# Response of the $p^2$ interval ratio: a model of Si $3p^2$

**Question.** The terms of $3s^23p^2$ define the ratio

$$\rho=\frac{E({}^1S)-E({}^1D)}{E({}^1D)-E({}^3P)} .$$

The Coulomb repulsion within this configuration gives $\rho=3/2$. In which direction, and how far, does $\rho$ move if the orbitals contract, if another configuration mixes in, or if spin-orbit coupling is switched on?

## Scalar product in two subsystems

Use Condon-Shortley phases and the Wigner-Eckart theorem in the form

$$\langle jm|T^k_q|j'm'\rangle=(-1)^{j-m}\begin{pmatrix}j&k&j'\\-m&q&m'\end{pmatrix}\langle j\|T^k\|j'\rangle .$$

Let $T^k$ act on subsystem 1 and $U^k$ on subsystem 2, with integer rank $k$. The scalar $T^k\cdot U^k=\sum_q(-1)^qT^k_qU^k_{-q}$ is diagonal in $J$ and $M$ and independent of $M$. Uncouple bra and ket, and apply the theorem in each subsystem. The sum over projections of the four $3j$ symbols contracts to a $6j$ symbol:

$$\langle j_1j_2J|T^k\cdot U^k|j_1'j_2'J\rangle=(-1)^{j_1'+j_2+J}\begin{Bmatrix}J&j_2&j_1\\k&j_1'&j_2'\end{Bmatrix}\langle j_1\|T^k\|j_1'\rangle\langle j_2\|U^k\|j_2'\rangle .\tag{1}$$

The Coulomb repulsion is a sum of such products. With $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$,

$$\frac1{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}\,C^k(1)\cdot C^k(2),\qquad \langle l\|C^k\|l'\rangle=(-1)^l\sqrt{(2l+1)(2l'+1)}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}.$$

For real radial functions with $\int P^2dr=1$, define

$$R^k(ab;cd)=\frac{e^2}{4\pi\varepsilon_0}\iint P_a(r_1)P_b(r_2)\frac{r_<^k}{r_>^{k+1}}P_c(r_1)P_d(r_2)\,dr_1dr_2 .$$

Superscripts on $R$ and $F$ are ranks.

## Reference state

Premises: a central field, one radial function per subshell for all terms, $LS$ coupling, repulsion to first order. Closed shells shift all terms equally and are dropped. For $l^2$, antisymmetry requires even $L+S$. With $F^k=R^k(ll;ll)$, Eq. (1) gives

$$E(L)=\sum_k(-1)^L\langle l\|C^k\|l\rangle^2\begin{Bmatrix}l&l&L\\l&l&k\end{Bmatrix}F^k .\tag{2}$$

For $l=1$ the ranks are $k=0,2$, and the coefficient of $F^0$ is 1. For $k=2$ the squared reduced element is $6/5$, and the $6j$ symbols are $1/3,\ 1/6,\ 1/30$ for $L=0,1,2$. With $F_0=F^0$ and $F_2=F^2/25$,

$$E({}^3P)=F_0-5F_2,\qquad E({}^1D)=F_0+F_2,\qquad E({}^1S)=F_0+10F_2 .$$

The intervals are $6F_2$ and $9F_2$, so $\rho=3/2$.

Take a model silicon atom with an assumed $F^2$ = 4 eV. Its intervals are 0.960 eV and 1.44 eV. All numbers below belong to this model.

## Two tools

Shift the three terms by $\delta E_P,\delta E_D,\delta E_S$. The departure $\delta\rho=\rho-3/2$ is

$$\delta\rho=\frac{\delta E_S-\tfrac52\,\delta E_D+\tfrac32\,\delta E_P}{6F_2+\delta E_D-\delta E_P}.\tag{3}$$

While ${}^1D$ stays above ${}^3P$, the numerator fixes the sign. Lowering ${}^1S$ or ${}^3P$ reduces $\rho$; lowering ${}^1D$ raises it.

Two levels with diagonal separation $\Delta>0$ and coupling $V$ repel, each by

$$d(V,\Delta)=\sqrt{\Delta^2/4+V^2}-\Delta/2=V^2/\Delta+O(V^4/\Delta^3).\tag{4}$$

Each *estimate* below uses $V^2/\Delta$ and the denominator $6F_2$. Each *calculation* uses Eqs. (3) and (4) in full.

## Change 1: contract the orbital

Replace $P(r)$ by $\sqrt\lambda\,P(\lambda r)$ with $\lambda$ = 1.1.

**Reasoning.** The radial kernel has the dimension of inverse length, so each $F^k$ is multiplied by $\lambda$. Both intervals grow by this factor and $\rho$ stays fixed.

**Calculation.** The intervals become 1.06 eV and 1.58 eV. The numerator of Eq. (3) is $(10-\tfrac52-\tfrac{15}2)\,\delta F_2=0$. The same cancellation holds for any change of the radial function common to the three terms.

## Change 2: admit the configuration $3p^4$

The repulsion can lift the $3s^2$ pair into the $3p$ shell. In Eq. (1) the single rank $k=1$ contributes:

$$\langle s^2\,{}^1S|H|p^2\,{}^1S\rangle=-G/\sqrt3,\qquad G=R^1(ss;pp).$$

Write $x^2$ for a doubly occupied $p_x$ orbital. Up to a phase the ${}^1S$ pair is $(x^2+y^2+z^2)/\sqrt3$. Each empty real $p$ orbital therefore accepts the pair with an amplitude of magnitude $G/3$.

**Reasoning.** Count the open routes.

- ${}^3P$ and ${}^1D$ each have a component with one electron in $p_x$ and one in $p_y$. The Pauli principle leaves $p_z$ for the pair, so $|V|=G/3$.
- In ${}^1S$ each of $x^2y^2$, $y^2z^2$, $z^2x^2$ is reached by two routes that add in phase, so $|V|=2G/3$.

By particle-hole equivalence, $p^4$ and $p^2$ have the same term spacings for the same radial function. One gap $\Delta$ thus serves all three terms. The terms ${}^3P$ and ${}^1D$ sink equally, ${}^1S$ sinks further, and $\rho$ **falls**:

$$\delta\rho\approx-\frac{(4/9-1/9)\,G^2}{6F_2\Delta}=-\frac{G^2}{18F_2\Delta}.\tag{5}$$

Here $G^2$ is the square of $G$. For assumed $G$ = 5 eV and $\Delta$ = 20 eV the estimate is −0.434.

**Calculation.** The two lower terms sink by $d(G/3,\Delta)$ = 0.138 eV, and ${}^1S$ by $d(2G/3,\Delta)$ = 0.541 eV. The lower interval stays $6F_2$, and $\delta\rho$ = −0.420.

## Change 3: vary the mixed atom

Start from change 2 and alter one condition.

**(a) Multiply the gap by 1.1.** By Eq. (5) the departure should shrink by the factor 0.909, so $\rho$ **rises** toward $3/2$. The calculated factor is 0.914.

**(b) Contract $3s$ and $3p$ by $\lambda$ = 1.1 at fixed $\Delta$.** Both $G$ and $F_2$ scale as $\lambda$, hence so does $G^2/F_2$. The departure should grow by the factor 1.1, so $\rho$ **falls**. The calculated factor is 1.09. Mixing has made $\rho$ sensitive to orbital size.

## Change 4: admit $3s^23p\,4f$ instead

**Reasoning.** This configuration has even parity and $L=2,3,4$. The repulsion conserves $L$ and $S$, so of the three terms ${}^1D$ alone finds a partner. A partner lying above pushes ${}^1D$ down. The upper interval widens, the lower narrows, and $\rho$ **rises**.

The triangle and parity conditions leave $k=2$. The normalized singlet has the orbital part $(|pf\rangle+|fp\rangle)/\sqrt2$, and its two parts contribute equally. With $X=R^2(pp;pf)$, Eq. (1) gives

$$V=\sqrt2\begin{Bmatrix}2&1&1\\2&1&3\end{Bmatrix}\langle1\|C^2\|1\rangle\langle1\|C^2\|3\rangle X=\sqrt2\cdot\frac15\left(-\sqrt{\frac65}\right)\frac3{\sqrt5}\,X=-\frac{6\sqrt3}{25}X .$$

For a gap $\Delta_f$ between the two ${}^1D$ terms,

$$\delta\rho\approx\frac52\,\frac{V^2}{6F_2\Delta_f}=\frac{9X^2}{125F_2\Delta_f}.\tag{6}$$

For assumed $X$ = 1 eV and $\Delta_f$ = 8 eV the estimate is +0.0563.

**Calculation.** The ${}^1D$ term sinks by $d(V,\Delta_f)$ = 0.0215 eV, and $\delta\rho$ = +0.0574.

## Change 5: switch on spin-orbit coupling

Add $\zeta(\mathbf l_1\cdot\mathbf s_1+\mathbf l_2\cdot\mathbf s_2)$ to the reference state, with angular momenta in units of $\hbar$. Define $E({}^3P)$ as the mean of its levels with weights $2J+1$.

In $jj$ coupling this operator is diagonal. Its eigenvalues are $\zeta$ and $-2\zeta$ for $J=0$, $-\zeta/2$ for $J=1$, and $\zeta$ and $-\zeta/2$ for $J=2$. In $LS$ coupling its singlet diagonal elements vanish, because it has rank 1 in spin. Invariance of trace and determinant then fixes each block:

| $J$ | triplet diagonal element | singlet partner | $V^2$ |
|---|---|---|---|
| 0 | $-\zeta$ | ${}^1S_0$ | $2\zeta^2$ |
| 1 | $-\zeta/2$ | none | none |
| 2 | $\zeta/2$ | ${}^1D_2$ | $\zeta^2/2$ |

**Reasoning.** The weighted diagonal elements sum to zero, so there is no first-order response. In second order ${}^1S$ rises by $d_0\approx2\zeta^2/(15F_2)$ and ${}^1D$ by $d_2\approx\zeta^2/(12F_2)$. The triplet mean sinks by $(5d_2+d_0)/9$. The $J=2$ repulsion dominates Eq. (3), and $\rho$ **falls** for either sign of $\zeta$:

$$\delta\rho\approx\frac{\tfrac56d_0-\tfrac{10}3d_2}{6F_2}=-\frac1{36}\left(\frac{\zeta}{F_2}\right)^2 .$$

For an assumed $\zeta$ = 0.02 eV the estimate is −4.34 × 10⁻⁴.

**Calculation.** The shifts are $d_0=d(\sqrt2\,\zeta,\,15F_2+\zeta)$ = 0.331 meV and $d_2=d(\zeta/\sqrt2,\,6F_2-\zeta/2)$ = 0.210 meV. They give $\delta\rho$ = −4.44 × 10⁻⁴.

## Comparison

| Change | $\delta\rho$, estimate | $\delta\rho$, calculation | $\rho$ |
|---|---|---|---|
| 1: contraction | 0 | 0 | 3/2 |
| 2: $3p^4$ mixing | −0.434 | −0.420 | 1.0802 |
| 3a: with larger gap | −0.395 | −0.384 | 1.1162 |
| 3b: with contraction | −0.477 | −0.459 | 1.0413 |
| 4: $3p\,4f$ mixing | +0.0563 | +0.0574 | 1.5574 |
| 5: spin-orbit coupling | −4.34 × 10⁻⁴ | −4.44 × 10⁻⁴ | 1.4996 |

Each nonzero estimate lies within 5% of the calculation. In this model the spin-orbit response is less than a hundredth of either mixing response.

To second order in the couplings, the responses (5) and (6) add. They cancel when

$$X^2=\frac{125}{162}\,\frac{\Delta_f}{\Delta}\,G^2,$$

that is, at $|X|$ = 2.78 eV for the other parameters as assumed. A ratio of $3/2$ therefore does not imply a pure configuration.

The coupling integral $|X|$ is varied in the plot of $\delta\rho$ below, with $F^2$ = 4 eV and $\Delta_f$ = 8 eV held fixed. For $3p\,4f$ mixing alone, the calculation follows the estimate (6) at small $|X|$ and then climbs above it, because the sinking ${}^1D$ term narrows the lower interval. With $3p^4$ admitted as well, at $G$ = 5 eV and $\Delta$ = 20 eV, the sum of the estimates (5) and (6) starts at −0.434 and passes through zero at $|X|$ = 2.78 eV.

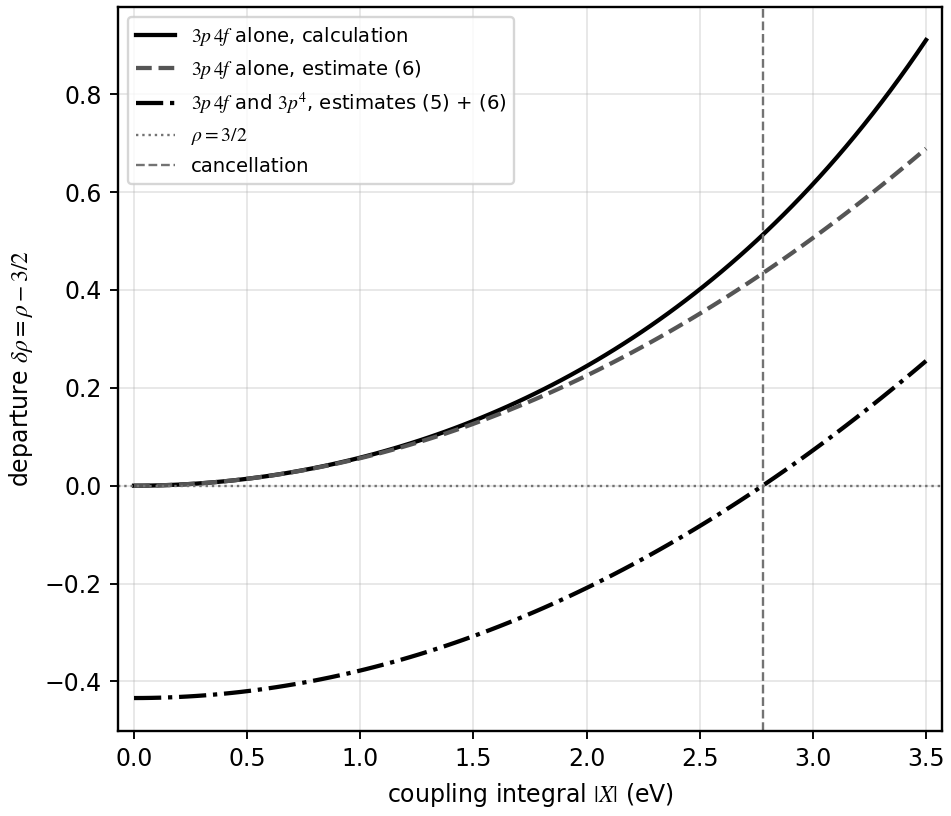

